# First quantum correction to the second virial coefficient of rigid molecules

The second virial coefficient $B(T)$ of a gas with pressure $p$ and molar volume $V_m$ is defined by

$$\frac{pV_m}{N_AkT}=1+\frac{B(T)}{V_m}+\dots$$

This page derives the term of order $\hbar^2$ in $B$ for rigid molecules whose interaction depends on their orientations, and then evaluates it for a model of water vapour. We write $B$ as a ratio of two traces, expand the Boltzmann operator in powers of $\hbar$ (the Wigner–Kirkwood expansion), average over the free motion and integrate by parts.

## Premises and conventions

Throughout, $\beta=1/kT$. The vector $\mathbf R$ runs from the centre of mass of molecule 1 to that of molecule 2. The orientation of molecule $i$ is the rotation matrix $\Omega_i$ that takes body-fixed components to laboratory components. The body axes $\alpha=x,y,z$ are the principal axes of inertia through the centre of mass. A configuration of the pair is $q=(\mathbf R,\Omega_1,\Omega_2)$. Plain angle brackets $\langle\dots\rangle$ denote the uniform average over both orientations at fixed $\mathbf R$, normalised so that $\langle1\rangle=1$. This average is taken before any integral over $\mathbf R$.

The result holds under four premises.

1. **Rigid molecules.** The gas consists of one species of rigid, nonlinear molecule with mass $m$ and principal moments of inertia $I_x,I_y,I_z$. The reduced mass of a pair is $\mu=m/2$.
2. **Smooth potential.** A pair interacts through a potential $V(q)$ that is smooth for $R>0$. As $R\to0$ it rises so steeply that $e^{-\beta V}$, multiplied by any product of derivatives of $V$, tends to zero. At large $R$ the potential and the torques fall off at least as $R^{-3}$, the force falls off at least as $R^{-4}$, and $\langle V\rangle$ falls off with a higher power than $R^{-3}$.
3. **Boltzmann statistics.** Exchange of identical molecules is omitted, and all rotational states carry the same nuclear-spin weight. Spin weights and symmetry numbers are then constant factors, which cancel in the ratio of traces below.
4. **Semiclassical expansion.** We expand in $\hbar$ at fixed temperature, masses, moments of inertia and potential. Thermal momenta and angular momenta count as quantities of order $\hbar^0$. Terms beyond $\hbar^2$ are dropped.

## Step 1. The virial coefficient as a ratio of traces

Let $Z_1$ and $Z_2$ be the canonical partition functions of one and of two molecules in a periodic box of volume $\mathcal V$, and let $\zeta$ be the activity. The grand partition function is $\Xi=1+Z_1\zeta+Z_2\zeta^2+\dots$. Expanding its logarithm gives the pressure and the mean number of molecules:

$$\beta p\mathcal V=\ln\Xi=Z_1\zeta+\left(Z_2-\tfrac12Z_1^2\right)\zeta^2+\dots,$$

$$N=\zeta\frac{\partial\ln\Xi}{\partial\zeta}=Z_1\zeta+2\left(Z_2-\tfrac12Z_1^2\right)\zeta^2+\dots$$

Subtract the second series from the first and put $\zeta=N/Z_1$ in the quadratic term. This gives $\beta p\mathcal V=N-(Z_2/Z_1^2-\tfrac12)N^2+\dots$, and comparison with the definition of $B$ yields $B=-N_A\mathcal V\,(Z_2/Z_1^2-\tfrac12)$.

By premise 3, $2Z_2$ is the trace of the Boltzmann operator of an interacting pair of distinguishable molecules, and $Z_1^2$ is the same trace without interaction. For large $\mathcal V$ the centre-of-mass motion of the pair separates and contributes the same factor to both. What remains is

$$B=-\frac{N_A\mathcal V}{2}\left[\frac{\operatorname{Tr}e^{-\beta(K+V)}}{\operatorname{Tr}e^{-\beta K}}-1\right],\qquad \mathcal V\to\infty, \tag{1}$$

where $K$ is the kinetic energy of the relative translation and of the two rotations.

## Step 2. One notation for translation and rotation

The pair has nine degrees of freedom, which we label by $a$ or $b$. To each belongs a first-order derivative $D_a$ and an inertia $M_a$.

For the three translations, $D_a$ is the derivative with respect to a Cartesian component of $\mathbf R$, and $M_a=\mu$. For the six rotations, $D_a$ is the derivative with respect to the angle of rotation of one molecule about one of its own principal axes, and $M_a=I_\alpha$. Explicitly,

$$D_\alpha f(\Omega)=\frac{d}{d\phi}f\!\left(\Omega\,e^{\phi L_\alpha}\right)\Big|_{\phi=0},$$

where the matrix $L_\alpha$ acts on a vector as $L_\alpha\mathbf w=\mathbf e_\alpha\times\mathbf w$ and $\mathbf e_\alpha$ is the unit vector of the body axis.

We abbreviate $V_a=D_aV$ and $V_{ab}=D_aD_bV$. For a translation, $-V_a$ is a component of the force $\mathbf F=-\nabla_{\mathbf R}V$ on molecule 2. For a rotation, $-V_a$ is the component $\tau_{i\alpha}$ of the torque on molecule $i$ about its centre of mass.

The operators $P_a=-i\hbar D_a$ are the components of the relative momentum and the body-fixed components of the two angular momenta. The kinetic energy is therefore

$$K=\sum_a\frac{P_a^2}{2M_a}. \tag{2}$$

We need two commutators with $K$. Since $D_a$ obeys the product rule, $[P_a,f]=-i\hbar\,(D_af)$ for any function $f(q)$. Applying this twice gives

$$[K,f]=-\sum_a\frac1{M_a}\left[i\hbar\,(D_af)\,P_a+\frac{\hbar^2}{2}\,(D_a^2f)\right]. \tag{3}$$

The second commutator arises because rotations about different axes do not commute. From $[L_x,L_y]=L_z$ follows $[D_x,D_y]=D_z$, and so $[P_x,P_y]=-i\hbar P_z$ and its cyclic permutations within each molecule. All other pairs of momenta commute. Inserting these relations in (2) gives

$$[K,P_b]=-i\hbar\,G_b,\qquad G_x=\frac12\left(\frac1{I_z}-\frac1{I_y}\right)\left(P_yP_z+P_zP_y\right), \tag{4}$$

with $G_y$ and $G_z$ obtained by cyclic permutation, and $G_b=0$ for the translations. By premise 4, $G_b$ is of order $\hbar^0$. Equations (3) and (4) thus show that each commutator with $K$ brings at least one factor of $\hbar$.

## Step 3. Expansion of the Boltzmann operator

Define an operator $U(\beta)$ by

$$e^{-\beta(K+V)}=U(\beta)\,e^{-\beta K}.$$

Differentiating both sides with respect to $\beta$ gives the Bloch equation in the form

$$\frac{\partial U}{\partial\beta}=-VU-[K,U],\qquad U(0)=1. \tag{5}$$

At order $\hbar^0$ the commutator drops out and $U=e^{-\beta V}$. We therefore put

$$U=e^{-\beta V}\left(1+\hbar w_1+\hbar^2w_2+\dots\right).$$

Each $w_n$ is a polynomial in the momenta, with its coefficient functions written to the left of them, and each vanishes at $\beta=0$. The derivative of the prefactor cancels the term $-VU$ in (5), which leaves

$$e^{-\beta V}\frac{\partial}{\partial\beta}\left(\hbar w_1+\hbar^2w_2+\dots\right)=-\left[K,\;e^{-\beta V}\left(1+\hbar w_1+\dots\right)\right]. \tag{6}$$

**First order.** The terms of order $\hbar$ on the right of (6) come from the first term of (3) with $f=e^{-\beta V}$. Since $D_ae^{-\beta V}=-\beta V_ae^{-\beta V}$,

$$\frac{\partial w_1}{\partial\beta}=-i\beta\sum_a\frac{V_aP_a}{M_a},\qquad w_1=-\frac{i\beta^2}{2}\sum_a\frac{V_aP_a}{M_a}. \tag{7}$$

**Second order.** Three terms contribute. One is the second term of (3) with $f=e^{-\beta V}$, for which we use

$$D_a^2e^{-\beta V}=\left(\beta^2V_a^2-\beta V_{aa}\right)e^{-\beta V}.$$

The other two come from the commutator of $K$ with $e^{-\beta V}w_1$. We split it by the rule $[K,fP_b]=[K,f]P_b+f[K,P_b]$ with $f=e^{-\beta V}V_b$, and use the first term of (3) for the first piece and (4) for the second. Together the three terms give

$$\frac{\partial w_2}{\partial\beta}=\sum_a\frac{\beta^2V_a^2-\beta V_{aa}}{2M_a}+\frac{\beta^2}{2}\sum_{a,b}\frac{V_{ab}-\beta V_aV_b}{M_aM_b}P_aP_b+\frac{\beta^2}{2}\sum_b\frac{V_bG_b}{M_b}.$$

Integration from $\beta=0$ yields

$$w_2=\sum_a\frac1{M_a}\left(\frac{\beta^3V_a^2}{6}-\frac{\beta^2V_{aa}}{4}\right)+\sum_{a,b}\left(\frac{\beta^3V_{ab}}{6}-\frac{\beta^4V_aV_b}{8}\right)\frac{P_aP_b}{M_aM_b}+\frac{\beta^3}{6}\sum_b\frac{V_bG_b}{M_b}. \tag{8}$$

## Step 4. The trace factorises

Every term of $U$ has the form $f(q)\,Y$, where $Y$ is a polynomial in the momenta. Its contribution to the numerator of (1) is

$$\operatorname{Tr}\left[f\,Ye^{-\beta K}\right]=\int dq\;f(q)\,\langle q|Ye^{-\beta K}|q\rangle ,$$

where $dq$ stands for $d^3R$ times the normalised orientational measure.

The diagonal element in this integral is independent of $q$. To see this, consider a shift of $\mathbf R$ combined with separate laboratory-frame rotations of the two molecules, $\Omega_i\to S_i\Omega_i$. These operations preserve the measure. They also commute with every $D_a$, because shifts commute with Cartesian derivatives, and because $S_i$ multiplies $\Omega_i$ from the left while $D_\alpha$ acts from the right. Hence they leave $Ye^{-\beta K}$ unchanged. Since they carry any configuration into any other, the diagonal element has the same value everywhere.

We can therefore take it outside the integral and divide by the same expression with $f=Y=1$:

$$\frac{\operatorname{Tr}\left[f\,Ye^{-\beta K}\right]}{\operatorname{Tr}e^{-\beta K}}=\langle Y\rangle_0\,\frac1{\mathcal V}\int d^3R\,\langle f\rangle,\qquad \langle Y\rangle_0\equiv\frac{\operatorname{Tr}\left[Ye^{-\beta K}\right]}{\operatorname{Tr}e^{-\beta K}}. \tag{9}$$

The subscript 0 marks a thermal average over the free motion. The partition function of the free rotors has been divided out in (9) without being expanded, so its own quantum corrections do not appear as separate terms in $B$.

## Step 5. Averages over the free motion

Equations (7) and (8) call for three averages.

**The momentum.** The average $\langle P_a\rangle_0$ is real, because $P_a$ and $K$ are Hermitian. Complex conjugation leaves $K$ unchanged and reverses the sign of $P_a=-i\hbar D_a$, so the average also equals minus its complex conjugate. Hence $\langle P_a\rangle_0=0$ for any value of $\hbar$, and $w_1$ contributes nothing to $B$.

**The operator $G_b$.** By (4), $G_b$ is proportional to $[K,P_b]$. Since $K$ commutes with $e^{-\beta K}$, cyclic invariance of the trace gives $\operatorname{Tr}\left([K,P_b]e^{-\beta K}\right)=0$. Hence $\langle G_b\rangle_0=0$, and the last sum in (8) drops out whatever the three moments of inertia are.

**The product of two momenta.** This average already stands multiplied by $\hbar^2$, so its classical limit suffices. In that limit the trace becomes a phase-space integral. For each rotor the phase-space element is proportional to the uniform orientational measure times $dP_x\,dP_y\,dP_z$. With the weight $e^{-\beta K}$ and the form (2), the nine momenta are independent Gaussian variables, and equipartition gives

$$\langle P_aP_b\rangle_0=\frac{M_a}{\beta}\,\delta_{ab}.$$

The double sum in (8) now collapses to its diagonal. The coefficient of $\beta^3V_a^2/M_a$ becomes $\tfrac16-\tfrac18=\tfrac1{24}$, and that of $\beta^2V_{aa}/M_a$ becomes $-\tfrac14+\tfrac16=-\tfrac1{12}$. Inserting these results in (1) by way of (9), we find that the volume cancels and $B=B_{\rm cl}+B_1$, with

$$B_{\rm cl}=-\frac{N_A}{2}\int d^3R\,\left\langle e^{-\beta V}-1\right\rangle, \tag{10}$$

$$B_1=-\frac{N_A\hbar^2}{2}\sum_a\frac1{M_a}\int d^3R\,\left\langle e^{-\beta V}\left(\frac{\beta^3V_a^2}{24}-\frac{\beta^2V_{aa}}{12}\right)\right\rangle. \tag{11}$$

## Step 6. Integration by parts

The two terms of (11) are related through the identity

$$D_a\left(e^{-\beta V}V_a\right)=e^{-\beta V}\left(V_{aa}-\beta V_a^2\right).$$

The integral of the left side over all configurations vanishes. For a rotation, this holds at each $\mathbf R$, because the uniform orientational average is unchanged when a molecule is turned about one of its axes. For a translation, the divergence theorem turns the integral into two surface terms. By premise 2, the inner one vanishes with the Boltzmann factor, and the outer one falls off at least as $R^2\cdot R^{-4}$. For each $a$ separately, therefore,

$$\int d^3R\,\left\langle e^{-\beta V}V_{aa}\right\rangle=\beta\int d^3R\,\left\langle e^{-\beta V}V_a^2\right\rangle. \tag{12}$$

The bracket in (11) may thus be replaced by $(\tfrac1{24}-\tfrac1{12})\beta^3V_a^2=-\beta^3V_a^2/24$.

## Result

Writing the nine derivatives as force and torque components gives

$$\boxed{B_1=\frac{N_A}{2}\,\frac{\hbar^2}{24(kT)^3}\int d^3R\,\left\langle e^{-V/kT}\left[\frac{F^2}{\mu}+\sum_{i=1}^{2}\sum_{\alpha=x,y,z}\frac{\tau_{i\alpha}^2}{I_\alpha}\right]\right\rangle} \tag{13}$$

We call the force term $B_1^{\rm tr}$ and the torque term $B_1^{\rm rot}$. Three consequences follow.

**Sign.** The integrand is a sum of squares with positive weights. A potential that satisfies premise 2 is not constant, so the integrand is positive over some region and $B_1>0$. The first quantum correction raises $B$ above its classical value.

**Dependence on inertia.** For a given $V(q)$, the classical coefficient (10) contains neither masses nor moments of inertia. The correction is linear in $1/\mu$ and in each $1/I_\alpha$. An axis about which the torque vanishes contributes nothing.

**Spherical molecules.** If $V$ depends on the distance $R$ alone, all torques vanish, $F^2=V'(R)^2$ and $d^3R=4\pi R^2dR$. Then

$$B_1=2\pi N_A\,\frac{\hbar^2}{24\mu(kT)^3}\int_0^\infty V'(R)^2\,e^{-V/kT}R^2\,dR. \tag{14}$$

Using (12) in the opposite direction gives a form of (13) that is linear in the derivatives of the potential, which we use for the illustration:

$$B_1=\frac{N_A\hbar^2}{48(kT)^2}\sum_a\frac1{M_a}\int d^3R\,\left\langle e^{-V/kT}\,D_a^2V\right\rangle. \tag{15}$$

## Illustration: a model of water vapour at 373 K

### The model

Take a rigid, bent H₂O molecule with atomic masses $m_{\rm O}$ = 16 amu and $m_{\rm H}$ = 1 amu, so that $\mu$ = 9.0 amu. We assume a bond length $r$ = 1.0 Å and a bond angle $\theta$ = 105°. Let $z$ lie along the bisector of the angle, $x$ in the molecular plane and $y$ perpendicular to it. With $m=m_{\rm O}+2m_{\rm H}$, the moments about the centre of mass are

$$I_x=\frac{2m_{\rm H}m_{\rm O}}{m}\,r^2\cos^2\frac\theta2,\qquad I_z=2m_{\rm H}r^2\sin^2\frac\theta2,\qquad I_y=I_x+I_z.$$

Their values are $I_x$ = 0.659, $I_y$ = 1.92 and $I_z$ = 1.26 amu Å².

For the interaction we assume a Stockmayer potential. Each molecule carries a Lennard-Jones site and a point dipole of magnitude $d$, both at its centre of mass, with the dipole along $\mathbf u_i=\Omega_i\mathbf e_z$. With $\mathbf n=\mathbf R/R$,

$$V=v(R)-\frac{d^2}{4\pi\varepsilon_0R^3}\,g,\qquad v(R)=4\varepsilon\left[\left(\frac\sigma R\right)^{12}-\left(\frac\sigma R\right)^{6}\right],$$

$$g=3(\mathbf u_1\cdot\mathbf n)(\mathbf u_2\cdot\mathbf n)-\mathbf u_1\cdot\mathbf u_2.$$

The assumed parameters are $\sigma$ = 2.7 Å, $\varepsilon/k$ = 400 K and $d$ = 1.8 D. All numbers below are properties of this model. It satisfies premise 2, since the $R^{-12}$ repulsion dominates at short range and $\langle g\rangle=0$ makes $\langle V\rangle$ fall off as $R^{-6}$.

### Orientational averages

Define $\xi=d^2/(4\pi\varepsilon_0R^3kT)$ and $\Phi(\xi)=\langle e^{\xi g}\rangle$, so that $\langle e^{-\beta V}\rangle=e^{-\beta v}\,\Phi$.

The function $g$ is the scalar product of $\mathbf u_2$ with the vector $3(\mathbf u_1\cdot\mathbf n)\mathbf n-\mathbf u_1$. This vector has length $s=\sqrt{1+3c^2}$, where $c=\mathbf u_1\cdot\mathbf n$. Averaging over $\mathbf u_2$ gives $\sinh(\xi s)/(\xi s)$, and the average over $\mathbf u_1$ is an integral over $c$. Expanding the hyperbolic sine and applying the binomial theorem to $s^{2n}$ gives

$$\Phi(\xi)=\int_0^1\frac{\sinh\xi s}{\xi s}\,dc=\sum_{n=0}^\infty\frac{\xi^{2n}}{(2n+1)!}\sum_{j=0}^n\binom nj\frac{3^j}{2j+1}. \tag{16}$$

**Torque term.** A rotation about $z$ leaves the dipole unchanged, so $I_z$ drops out. For $\alpha=x$ or $y$ we have $L_\alpha^2\mathbf e_z=-\mathbf e_z$, and hence $D_\alpha^2\mathbf u=-\mathbf u$. Because $g$ is linear in each $\mathbf u_i$, it follows that $D_\alpha^2V=kT\,\xi g$. Each of these two axes on each of the two molecules therefore contributes

$$\left\langle e^{-\beta V}D_\alpha^2V\right\rangle=kT\,e^{-\beta v}\,\xi\,\Phi'(\xi).$$

**Force term.** The three translational derivatives add up to $\nabla_{\mathbf R}^2V$. The dipole energy is proportional to $(\mathbf u_1\cdot\nabla)(\mathbf u_2\cdot\nabla)R^{-1}$, so its Laplacian vanishes for $R>0$. Applying $\nabla^2R^{-n}=n(n-1)R^{-n-2}$ to $v$, with $\rho=R/\sigma$, leaves

$$\nabla_{\mathbf R}^2V=\frac{4\varepsilon}{\sigma^2}\left(132\rho^{-14}-30\rho^{-8}\right).$$

### Radial integrals and values

Put $A=4\varepsilon/kT$, $W=\exp[-A(\rho^{-12}-\rho^{-6})]$ and $\xi=\xi_0/\rho^3$, where $\xi_0=d^2/(4\pi\varepsilon_0\sigma^3kT)$. Equations (10) and (15) become

$$B_{\rm cl}=-2\pi N_A\sigma^3J_0,\qquad J_0=\int_0^\infty(W\Phi-1)\,\rho^2d\rho,$$

$$B_1^{\rm tr}=\frac{\pi N_A\sigma^3}{12}\,\frac{\hbar^2}{\mu\sigma^2kT}\,J_{\rm tr},\qquad J_{\rm tr}=A\int_0^\infty W\Phi\left(132\rho^{-14}-30\rho^{-8}\right)\rho^2d\rho,$$

$$B_1^{\rm rot}=\frac{\pi N_A\sigma^3}{6}\,\frac{\hbar^2}{kT}\left(\frac1{I_x}+\frac1{I_y}\right)J_{\rm rot},\qquad J_{\rm rot}=\int_0^\infty W\,\xi\,\Phi'(\xi)\,\rho^2d\rho.$$

At 373 K the model has $A$ = 4.29 and $\xi_0$ = 3.20. Quadrature with the series (16), with $W$ set to zero inside the repulsive core $\rho$ < 0.7, gives $J_0$ = 5.06, $J_{\rm tr}$ = 722 and $J_{\rm rot}$ = 13.9, and from these:

| Contribution | Value in cm³/mol |
|---|---|
| Classical coefficient $B_{\rm cl}$ | -376.7 |
| Force term $B_1^{\rm tr}$ | 4.4 |
| Torque term $B_1^{\rm rot}$ | 22.9 |
| First quantum correction $B_1$ | 27.3 |
| Sum $B_{\rm cl}+B_1$ | -349.4 |

The ratio of the two quantum terms is

$$\frac{B_1^{\rm rot}}{B_1^{\rm tr}}=2\mu\sigma^2\left(\frac1{I_x}+\frac1{I_y}\right)\frac{J_{\rm rot}}{J_{\rm tr}}.$$

The ratio of the integrals is 0.0193, but the inertial factor in front of it is 268, because the moments of inertia are small compared with $\mu\sigma^2$. The torque term is therefore 5.2 times the force term and supplies 84% of $B_1$. Together the two terms make the second virial coefficient of the model less negative by 7.3% of its classical magnitude.

The contribution to $B_1$ per unit of reduced distance, $dB_1/d\rho$, is plotted at 373 K for each of the two terms. The curves are the integrands of $J_{\rm rot}$ and $J_{\rm tr}$ multiplied by their prefactors, so their integrals over all $\rho$ are $B_1^{\rm rot}$ and $B_1^{\rm tr}$. Both peak near $R=\sigma$, but the force term is confined to a narrow range at the repulsive wall, while the torque term rises higher and extends to larger distances.

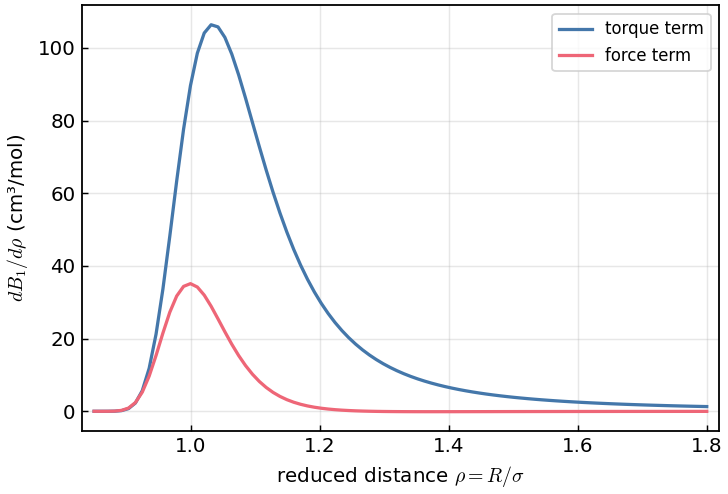

